\section*{Threshold-voltage uncertainty of charge-integration sensing}

\textbf{Lecturer:} In an all-bit-line NAND array each bit line has its own sense node. The node, of capacitance $C$, is precharged and then discharged by the cell current $I$ for a time $t$. If its voltage has dropped by at least $\Delta V$ when the time is up, the cell is declared conducting. We want to know how errors in $C$, $\Delta V$ and $t$ blur the threshold voltage that this decision reports.

\textbf{Student:} Why should they blur it? The threshold voltage belongs to the cell, and the capacitor does not change the cell.

\textbf{Lecturer:} It changes the verdict. At a fixed read voltage $V_R$ there is a boundary: cells with a threshold below it are declared conducting, cells above it are not. The uncertainty is the standard deviation of that boundary. Here are the premises.
\begin{enumerate}
\item The bit line is held at a constant voltage, so its capacitance takes no displacement current. The whole cell current comes from the sense node, and there is no leakage.
\item $I$ is constant and free of noise during integration, and $C$ does not depend on voltage.
\item Cells differ by a shift along the gate-voltage axis alone: $I=f(V_R-V_T)$, where $f$ is smooth and strictly increasing.
\item $V_T$ is defined at the nominal trip current $I_0$, so $f(0)=I_0$. The transconductance there is $g_m=f'(0)>0$, taken for the whole string at its read bias.
\item The relative errors of $C$, $\Delta V$ and $t$ are small and independent and have zero mean. $V_R$ has no error.
\end{enumerate}

\textbf{Student:} Then start with the node, before any statistics.

\textbf{Lecturer:} Charge conservation gives $C\,dV/dt'=-I$ at each instant $t'$. With $I$ and $C$ constant, integration from $0$ to $t$ gives a drop $It/C$. The cell is declared conducting when $It/C\ge\Delta V$, so the boundary current is
\begin{equation}
I_b=\frac{C\,\Delta V}{t}.
\label{eq:trip}
\end{equation}
Let $g$ be the inverse function of $f$. Because $f$ increases, the condition $f(V_R-V_T)\ge I_b$ is equivalent to $V_T\le V_R-g(I_b)$. The boundary threshold is therefore
\begin{equation}
V_T^{*}=V_R-g(I_b).
\label{eq:boundary}
\end{equation}
Without errors $I_b=I_0$ and $g(I_0)=0$, so the boundary lies at $V_R$.

\textbf{Student:} Now put the errors in.

\textbf{Lecturer:} Let $C_0$, $\Delta V_0$ and $t_0$ be the nominal values, with $I_0t_0=C_0\Delta V_0$. Write
\begin{equation}
C=C_0(1+c),\qquad \Delta V=\Delta V_0(1+v),\qquad t=t_0(1+\tau).
\end{equation}
Equation (\ref{eq:trip}) becomes
\begin{equation}
\frac{I_b}{I_0}=\frac{(1+c)(1+v)}{1+\tau}=1+c+v-\tau+\cdots,
\label{eq:ratio}
\end{equation}
where the dots stand for products of two or more errors. The expansion uses $1/(1+\tau)=1-\tau+\cdots$.

\textbf{Student:} That is a current error. Why may you divide by $g_m$ to get a voltage?

\textbf{Lecturer:} Differentiate the identity $f(g(i))=i$ with respect to $i$. The chain rule gives $f'(g(i))\,g'(i)=1$. At $i=I_0$ we have $g=0$, hence $g'(I_0)=1/f'(0)=1/g_m$. Expanding (\ref{eq:boundary}) to first order about $I_0$ then gives
\begin{equation}
V_T^{*}-V_R=-\frac{I_b-I_0}{g_m}=-\frac{I_0}{g_m}\,(c+v-\tau).
\label{eq:shift}
\end{equation}
A capacitor that is too large demands more current, so a cell needs a lower threshold to pass. That is the minus sign in front.

\textbf{Student:} But the timing error enters with the opposite sign. Shouldn't it reduce the total?

\textbf{Lecturer:} It can in a single reading. For the variance, square the bracket and average:
\begin{equation}
\langle(c+v-\tau)^2\rangle=\langle c^2\rangle+\langle v^2\rangle+\langle\tau^2\rangle
+2\langle cv\rangle-2\langle c\tau\rangle-2\langle v\tau\rangle .
\label{eq:square}
\end{equation}
Independence and zero means give $\langle cv\rangle=\langle c\rangle\langle v\rangle=0$, and the other two cross terms vanish in the same way. Let $\sigma_C$, $\sigma_V$ and $\sigma_t$ be the standard deviations of $C$, $\Delta V$ and $t$. Then $\langle c^2\rangle=(\sigma_C/C_0)^2$, and likewise for the others. Dropping the index on the nominal values, we get
\begin{equation}
\sigma_{V_T}=\frac{I}{g_m}\sqrt{\left(\frac{\sigma_C}{C}\right)^2+\left(\frac{\sigma_V}{\Delta V}\right)^2+\left(\frac{\sigma_t}{t}\right)^2}.
\label{eq:result}
\end{equation}

\textbf{Student:} Suppose the strobe comes from a replica capacitor that follows $C$. Then your errors are not independent.

\textbf{Lecturer:} Then the cross term $-2\langle c\tau\rangle$ in (\ref{eq:square}) stays. Take perfect tracking, $\tau=c$. The factors $1+c$ and $1+\tau$ in (\ref{eq:ratio}) cancel, leaving $I_b/I_0=1+v$. The capacitance error drops out, and the sign you objected to is what removes it.

\textbf{Student:} And with independent errors, could I integrate for longer until the uncertainty disappears?

\textbf{Lecturer:} Keep $I$ and $C$ fixed, and suppose $\sigma_V$ and $\sigma_t$ do not depend on $t$. The trip criterion requires $\Delta V=It/C$, so the swing must grow with $t$. Equation (\ref{eq:result}) becomes
\begin{equation}
\sigma_{V_T}=\frac{I}{g_m}\sqrt{\left(\frac{\sigma_C}{C}\right)^2+\frac{1}{t^2}\left[\left(\frac{C\sigma_V}{I}\right)^2+\sigma_t^2\right]}.
\label{eq:long}
\end{equation}
The bracket loses weight as $1/t^2$, but the first term does not. Within these premises the uncertainty falls towards $(I/g_m)(\sigma_C/C)$, not towards zero.

\textbf{Student:} What happens to the prefactor in subthreshold?

\textbf{Lecturer:} There we add a premise about $f$. With slope factor $n$, temperature $T$, Boltzmann constant $k$ and elementary charge $q$, let
\begin{equation}
f(u)=I_0\exp\!\left(\frac{qu}{nkT}\right),\qquad u=V_R-V_T .
\end{equation}
Differentiation gives $f'(u)=(q/nkT)\,f(u)$, so
\begin{equation}
\frac{I}{g_m}=\frac{nkT}{q},\qquad
\sigma_{V_T}=\frac{nkT}{q}\sqrt{\left(\frac{\sigma_C}{C}\right)^2+\left(\frac{\sigma_V}{\Delta V}\right)^2+\left(\frac{\sigma_t}{t}\right)^2}.
\label{eq:sub}
\end{equation}

\textbf{Student:} The current has gone from the prefactor. So I may lower the trip current for free?

\textbf{Lecturer:} Not at fixed $C$ and $t$. A smaller $I$ then means a smaller $\Delta V=It/C$, and a fixed $\sigma_V$ becomes a larger relative error. The current has left the prefactor but still acts through the root.

\textbf{Student:} You also linearized an exponential. How do I know that this is harmless?

\textbf{Lecturer:} For this $f$ we need not linearize. Its inverse is $g(i)=(nkT/q)\ln(i/I_0)$, and (\ref{eq:boundary}) with the first form of (\ref{eq:ratio}) gives
\begin{equation}
V_T^{*}-V_R=-\frac{nkT}{q}\left[\ln(1+c)+\ln(1+v)-\ln(1+\tau)\right].
\end{equation}
Functions of independent variables are independent, so their variances add:
\begin{equation}
\sigma_{V_T}^2=\left(\frac{nkT}{q}\right)^2\left[\mathrm{Var}\ln(1+c)+\mathrm{Var}\ln(1+v)+\mathrm{Var}\ln(1+\tau)\right].
\label{eq:exact}
\end{equation}
Once the error distributions are specified, this can be compared with (\ref{eq:sub}).

\textbf{Student:} Then let us have numbers.

\textbf{Lecturer:} Take a trip current of 50 nA, a node of 20 fF and a temperature of 300 K. For a model cell in subthreshold, assume $n=1.5$ and a swing $\Delta V=0.5$ V. The trip criterion fixes the integration time:
\begin{equation}
t=\frac{C\,\Delta V}{I}=200\ \mathrm{ns}.
\end{equation}
Assume further $\sigma_C/C=2\,\%$, $\sigma_V=10$ mV and $\sigma_t=2$ ns. The relative errors of swing and time are 2\,\% and 1\,\%, and the root in (\ref{eq:sub}) is 3\,\%. The prefactor is $nkT/q=38.8$ mV, so
\begin{equation}
\sigma_{V_T}=1.16\ \mathrm{mV}.
\end{equation}

Compare the capacitance contribution with the joint contribution of swing and timing as $t$ is varied, with $\Delta V=It/C$ and with $I$, $C$, $nkT/q$, $\sigma_C$, $\sigma_V$ and $\sigma_t$ held at the values above. The two are equal at $t=224$ ns. Beyond that time the capacitance error is the larger one, and the total flattens towards 0.776 mV.

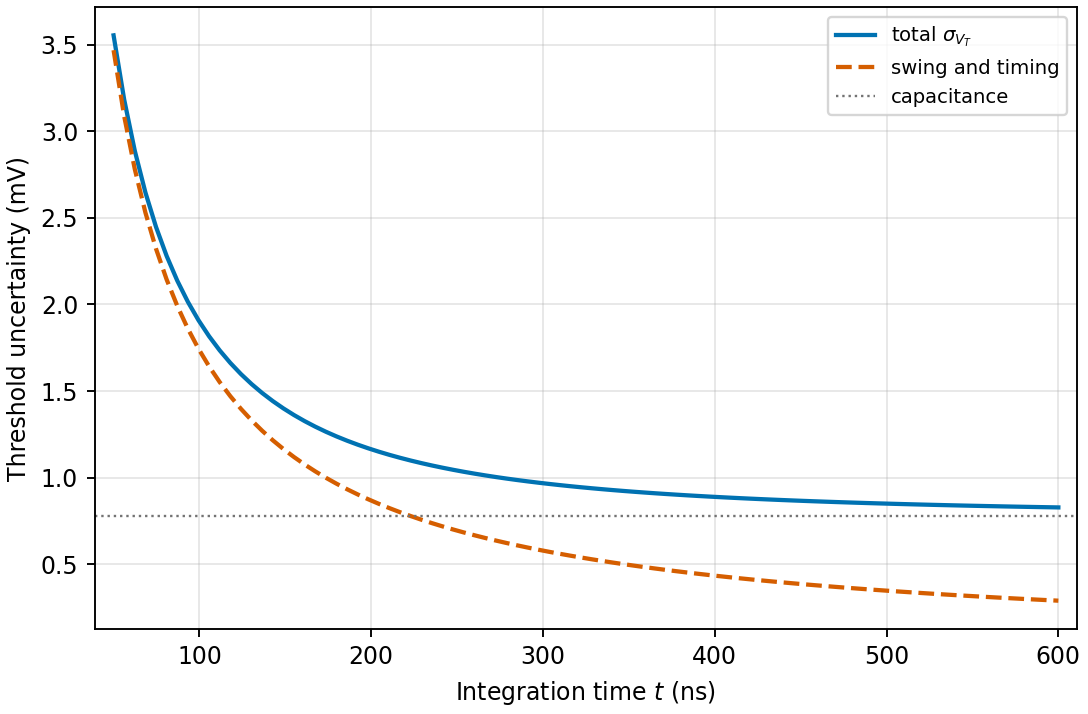

\textbf{Student:} And the linearization?

\textbf{Lecturer:} Let each relative error be uniformly distributed between $-a$ and $a$. Its variance is $a^2/3$, so $a$ is $\sqrt3$ times its standard deviation. Equation (\ref{eq:exact}) then gives a $\sigma_{V_T}$ that differs from the linear value by 0.026\,\% of that value.

\textbf{Student:} What if the string is not in subthreshold at this current?

\textbf{Lecturer:} Then use its $g_m$ in (\ref{eq:result}). For a second model string with an assumed $g_m=250$ nA/V and the same errors, $I/g_m=200$ mV and
\begin{equation}
\sigma_{V_T}=6\ \mathrm{mV}.
\end{equation}
The sense circuit is the same in both cases. The larger uncertainty of the second string comes entirely from its larger $I/g_m$.